# Periodic state under alternating set and reset pulses

## Model and notation

A memristive cell carries the current $I=G(x)V$. Its state $x$ lies between 0 and 1, and its conductance is

$$G(x)=G_{\min}+(G_{\max}-G_{\min})\,x,\qquad G_{\max}>G_{\min}. \tag{1}$$

Premises:

1. During a set pulse of duration $t_1$, $dx/dt=a(1-x)$.
2. During a reset pulse of duration $t_2$, $dx/dt=-bx$.
3. The rates $a$ and $b$ are positive constants, independent of the state and of the cycle number.
4. The state is continuous in time and does not change between pulses or during reading.

Define the pulse strengths and their decay factors:

$$A=at_1,\qquad B=bt_2,\qquad p=e^{-A},\qquad q=e^{-B},\qquad \lambda=pq=e^{-A-B}.$$

For positive durations, $p$, $q$ and $\lambda$ lie strictly between 0 and 1. A pulse is called weak if its strength is below 1 and strong if it is above 1.

A cycle is a set pulse followed by a reset pulse. The initial state is $x_0$. In cycle $n=1,2,\dots$ the post-set state is $u_n$ and the post-reset state is $v_n$, with $v_0=x_0$.

## Problem 1. A single pulse

Find the state after one set pulse and after one reset pulse, starting from $x$. Show that it stays between 0 and 1. What does a train of $k$ set pulses do?

**Solution.** During set, the distance $y=1-x$ from the upper bound obeys $dy/dt=-ay$, so the pulse multiplies it by $p$. During reset, $x$ itself is multiplied by $q$. The two maps are

$$S(x)=1-p+px,\qquad R(x)=qx. \tag{2}$$

$S$ maps $[0,1]$ onto $[1-p,1]$, and $R$ maps it onto $[0,q]$. Both images lie within $[0,1]$.

The steps depend on the state:

$$S(x)-x=(1-p)(1-x),\qquad R(x)-x=-(1-q)x. \tag{3}$$

The upward step shrinks as $x$ rises, and the downward step grows.

A train of $k$ set pulses multiplies $1-x$ by $p^k=e^{-kA}$. It therefore acts as one set pulse of strength $kA$.

## Problem 2. One cycle

Compose the two maps in both orders. Obtain recurrences for $u_n$ and $v_n$.

**Solution.** From (2),

$$S(R(x))=1-p+\lambda x,\qquad R(S(x))=q(1-p)+\lambda x.$$

Both compositions have slope $\lambda$. Their difference is independent of $x$:

$$S(R(x))-R(S(x))=(1-p)(1-q)>0.$$

The pulses do not commute: a pair that ends with set leaves the higher state. The phase of the cycle at which the cell is read must therefore be specified.

By definition $v_n=R(u_n)$ and $u_{n+1}=S(v_n)$. Hence

$$u_{n+1}=1-p+\lambda u_n,\qquad v_{n+1}=q(1-p)+\lambda v_n, \tag{4}$$

with starting values $u_1=1-p+px_0$ and $v_0=x_0$.

## Problem 3. Periodic state and loss of memory

(a) Find the state that repeats from cycle to cycle. (b) Show that every initial state tends to it. (c) Find the number of cycles after which any two initial states differ by at most $\delta$, where $0<\delta<1$.

**Solution.** (a) Put $u_{n+1}=u_n=u^*$ in (4). Then $(1-\lambda)u^*=1-p$, and $v^*=qu^*$:

$$\boxed{u^*=\frac{1-e^{-A}}{1-e^{-A-B}}},\qquad v^*=\frac{e^{A}-1}{e^{A+B}-1}. \tag{5}$$

Since $0<1-p<1-\lambda$, these obey $0<v^*<u^*<1$.

(b) Iterate (4) from $u_1$:

$$u_n=(1-p)\sum_{j=0}^{n-1}\lambda^j+p\,\lambda^{n-1}x_0 .$$

Each set pulse contributes $1-p$, reduced by a factor $\lambda$ for each later cycle. The geometric sum equals $(1-\lambda^n)/(1-\lambda)$, so the first term is $u^*(1-\lambda^n)$. Use $\lambda u^*=pv^*$ and $v_n=qu_n$:

$$u_n-u^*=p\,\lambda^{n-1}(x_0-v^*),\qquad v_n-v^*=\lambda^n(x_0-v^*). \tag{6}$$

Both differences tend to zero because $\lambda<1$. Every initial state thus approaches (5), which also rules out an orbit of longer period.

(c) Take two cells with initial states $x_0$ and $x_0'$ under the same pulses. Subtracting their versions of (6) gives

$$\boxed{v_n-v_n'=e^{-n(A+B)}\,(x_0-x_0')}. \tag{7}$$

Memory of the initial state fades by $e^{-A-B}$ per cycle. The largest initial difference is 1, so the condition is $\lambda^n\le\delta$. The smallest such $n$ is

$$n_\delta=\left\lceil\frac{\ln(1/\delta)}{A+B}\right\rceil, \tag{8}$$

where $\lceil\cdot\rceil$ rounds up to an integer. The count depends on the sum $A+B$, so one strong pulse in the cycle shortens the memory however weak the other is.

## Problem 4. Centre and swing

Find the centre $m=(u^*+v^*)/2$ and the swing $\Delta=u^*-v^*$ of the periodic state. When is it centred at 1/2? How large can $\lambda$ be at a given swing?

**Solution.** From (5), $u^*+v^*=(1-p)(1+q)/(1-\lambda)$. The numerator equals $(1-\lambda)+(q-p)$, so

$$m=\frac12+\frac{q-p}{2(1-\lambda)}. \tag{9}$$

Thus $m=1/2$ is equivalent to $A=B$. For $B>A$ one has $q<p$, and the centre lies below 1/2.

For the swing, apply $1-e^{-z}=2e^{-z/2}\sinh(z/2)$ to each factor:

$$\Delta=\frac{(1-p)(1-q)}{1-\lambda}=\frac{2\sinh(A/2)\sinh(B/2)}{\sinh[(A+B)/2]}. \tag{10}$$

Put $s=(A+B)/4$ and $d=(A-B)/4$. The identity $\sinh(s+d)\sinh(s-d)=\sinh^2s-\sinh^2d$ turns (10) into

$$\Delta=\tanh s-\frac{2\sinh^2d}{\sinh 2s}.$$

At fixed $A+B$ the swing is largest for balanced pulses, $A=B$, where

$$u^*=\frac{1}{1+e^{-A}},\qquad v^*=1-u^*,\qquad \Delta=\tanh\frac A2 . \tag{11}$$

In general $\Delta\le\tanh s$. Since $\lambda=e^{-4s}=[(1-\tanh s)/(1+\tanh s)]^2$, it follows that

$$\lambda\le\left(\frac{1-\Delta}{1+\Delta}\right)^2, \tag{12}$$

with equality for $A=B$. A large swing forces a short memory.

## Problem 5. Averaged equation and limits

Treat the cycle number $\nu$ as continuous and let both pulses act at once:

$$\frac{dx}{d\nu}=A(1-x)-Bx .$$

(a) Compare its steady state and decay with those of the pulsed cell. (b) Find the limits of (5) for two weak pulses, for a vanishing set strength, and for a reset strength that grows without bound.

**Solution.** (a) The equation is linear, with solution

$$x(\nu)=\bar x+(x_0-\bar x)\,e^{-(A+B)\nu},\qquad \bar x=\frac{A}{A+B}.$$

Its decay factor per cycle is $\lambda$, as in (7). To compare the steady states, define

$$f(z)=\int_0^1e^{-z\sigma}\,d\sigma=\frac{1-e^{-z}}{z},\qquad f(0)=1.$$

The integral shows that $f$ is positive and strictly decreasing for real $z$. Equation (5) becomes

$$u^*=\bar x\,\frac{f(A)}{f(A+B)},\qquad v^*=\bar x\,\frac{f(-A)}{f(-A-B)}. \tag{13}$$

The first ratio exceeds 1 and the second is below 1. Hence $v^*<\bar x<u^*$: the averaged steady state lies inside the swing.

(b) *Two weak pulses.* Let $A$ and $B$ be of order $\varepsilon\to0$ at a fixed ratio. With $f(z)=1-z/2+O(z^2)$, equation (13) gives

$$u^*=\bar x\left(1+\frac B2\right)+O(\varepsilon^2),\qquad v^*=\bar x\left(1-\frac B2\right)+O(\varepsilon^2).$$

The orbit shrinks onto $\bar x$, with swing $AB/(A+B)$ to first order.

*Vanishing set strength.* Let $A\to0$ at fixed $B$. Then $u^*$ and $\bar x$ both tend to zero, and

$$\frac{u^*}{\bar x}\to\frac1{f(B)}=\frac{B}{1-e^{-B}}>B. \tag{14}$$

With a strong reset, a weak set pulse does not bring this ratio to 1.

*Unbounded reset strength.* The fixed-point condition can be written as

$$\frac{u^*-(1-p)}{u^*}=\lambda . \tag{15}$$

So $\lambda$ is also the fraction of the post-set state carried over from earlier cycles. As $B\to\infty$, $u^*\to1-p$ and $v^*\to0$: each set pulse starts from the lower bound.

## Problem 6. Pulses for a prescribed orbit

Given $0<v^*<u^*<1$, find the strengths that produce this periodic state, and its memory factor.

**Solution.** Reset takes $u^*$ to $v^*$, so $v^*=qu^*$. Set takes $v^*$ back to $u^*$, so $1-u^*=p(1-v^*)$. Therefore

$$A=\ln\frac{1-v^*}{1-u^*},\qquad B=\ln\frac{u^*}{v^*},\qquad \lambda=\frac{v^*(1-u^*)}{u^*(1-v^*)}. \tag{16}$$

Both logarithms are positive, so each such orbit is produced by one pair of strengths. The two levels also fix the memory factor, which cannot be chosen separately.

## Problem 7. An HfO₂ analogue weight with weak set and strong reset

Model an HfO₂ analogue weight by premises 1–4, with $x$ as the stored weight. The assumed parameters are $a=$ 1 µs⁻¹, $b=$ 15 µs⁻¹, $G_{\min}=$ 10 µS and $G_{\max}=$ 100 µS. All results below belong to this model. The pulse durations are $t_1=$ 100 ns and $t_2=$ 100 ns.

(a) Find the steps from $x=1/2$ and the periodic state.

(b) Compare with the averaged equation.

(c) Follow the extreme initial states, and find $n_\delta$ for a weight resolution $\delta=$ 0.01.

(d) At unchanged rates, centre the orbit at 1/2, first by repeating the set pulse and then by shortening the reset pulse. Also find durations that give $u^*=$ 0.7 and $v^*=$ 0.6.

**Solution.** (a) The strengths are $A=$ 0.100 (weak) and $B=$ 1.50 (strong). They give $p=$ 0.905, $q=$ 0.223 and $\lambda=$ 0.202.

By (3), a set pulse raises $x=1/2$ by 0.0476, whereas a reset pulse lowers it by 0.388. One cycle from $x=1/2$ thus lowers the weight. Equations (5) and (1) give the periodic state:

| Quantity | State | Conductance (µS) |
|---|---|---|
| After set | 0.119 | 20.7 |
| After reset | 0.0266 | 12.4 |
| Swing | 0.0926 | 8.34 |

The centre is $m=$ 0.0729, below 1/2 as (9) requires. The whole orbit lies in the lowest eighth of the state range.

(b) The averaged equation gives $\bar x=$ 0.0625. The post-set state is 1.91 times this value; the limit (14) at the same $B$ is 1.93.

One set pulse from $x=0$ gives $1-p=$ 0.0952. By (15), the remaining fraction 0.202 of $u^*$ is carried over from earlier cycles.

(c) Equations (6) and (7) give:

| Cycle $n$ | $u_n$ for $x_0=0$ | $u_n$ for $x_0=1$ | Post-reset difference $\lambda^n$ |
|---|---|---|---|
| 1 | 0.0952 | 1.0000 | 0.2019 |
| 2 | 0.1144 | 0.2971 | 0.0408 |
| 3 | 0.1183 | 0.1551 | 0.0082 |
| 4 | 0.1190 | 0.1265 | 0.0017 |

The two sequences approach $u^*$ from opposite sides. By (8), $n_\delta=$ 3. After this many cycles, any two initial weights give conductances that differ by less than $\delta\,(G_{\max}-G_{\min})=$ 0.90 µS.

(d) By (9), centring requires equal set and reset strengths.

*Repeated set.* By Problem 1, $k$ set pulses have strength $kA$. A cycle therefore needs $k=B/A=$ 15 set pulses before each reset, with $u^*$ read after the last of them.

*Shortened reset.* Keep one set pulse and choose $t_2=A/b=$ 6.67 ns.

*Prescribed orbit.* Equation (16) gives $A=$ 0.288 and $B=$ 0.154, hence $t_1=$ 288 ns and $t_2=$ 10.3 ns.

The two centred orbits follow from (11), and the cycle counts from (8):

| Scheme | $u^*$ | $v^*$ | $\Delta$ | $\lambda$ | $n_\delta$ |
|---|---|---|---|---|---|
| Weak set, strong reset | 0.119 | 0.0266 | 0.0926 | 0.202 | 3 |
| Repeated set | 0.818 | 0.182 | 0.635 | 0.0498 | 2 |
| Shortened reset | 0.525 | 0.475 | 0.0500 | 0.819 | 24 |
| Prescribed orbit | 0.700 | 0.600 | 0.100 | 0.643 | 11 |

Repeating the set pulse centres the weight by raising the total set strength to $B$, which enlarges the swing and shortens the memory. Shortening the reset centres it by lowering the reset strength to $A$, with a smaller swing and a longer memory. In each scheme $\lambda<1$, so continued alternation replaces the stored weight by the periodic state (5), which the pulse strengths determine.

The orbit sinks and its swing widens as the reset pulse lengthens, with the averaged state $\bar x$ always between the two levels. The plot shows $u^*$, $v^*$ and $\bar x$ against $t_2$ at fixed $A=$ 0.100 and $b=$ 15 µs⁻¹; the orbit is centred at 1/2 for $t_2=$ 6.67 ns, where $A=B$. For long resets $v^*$ and $\bar x$ tend to zero, whereas $u^*$ levels off at $1-p=$ 0.0952, the state that one set pulse reaches from the lower bound.

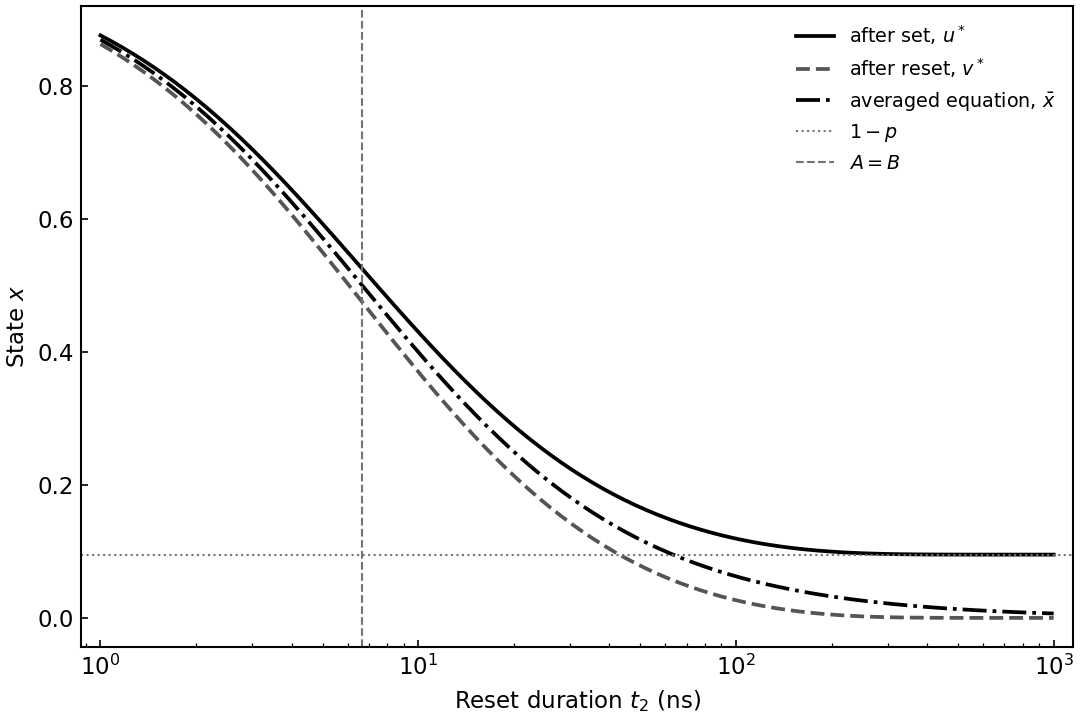

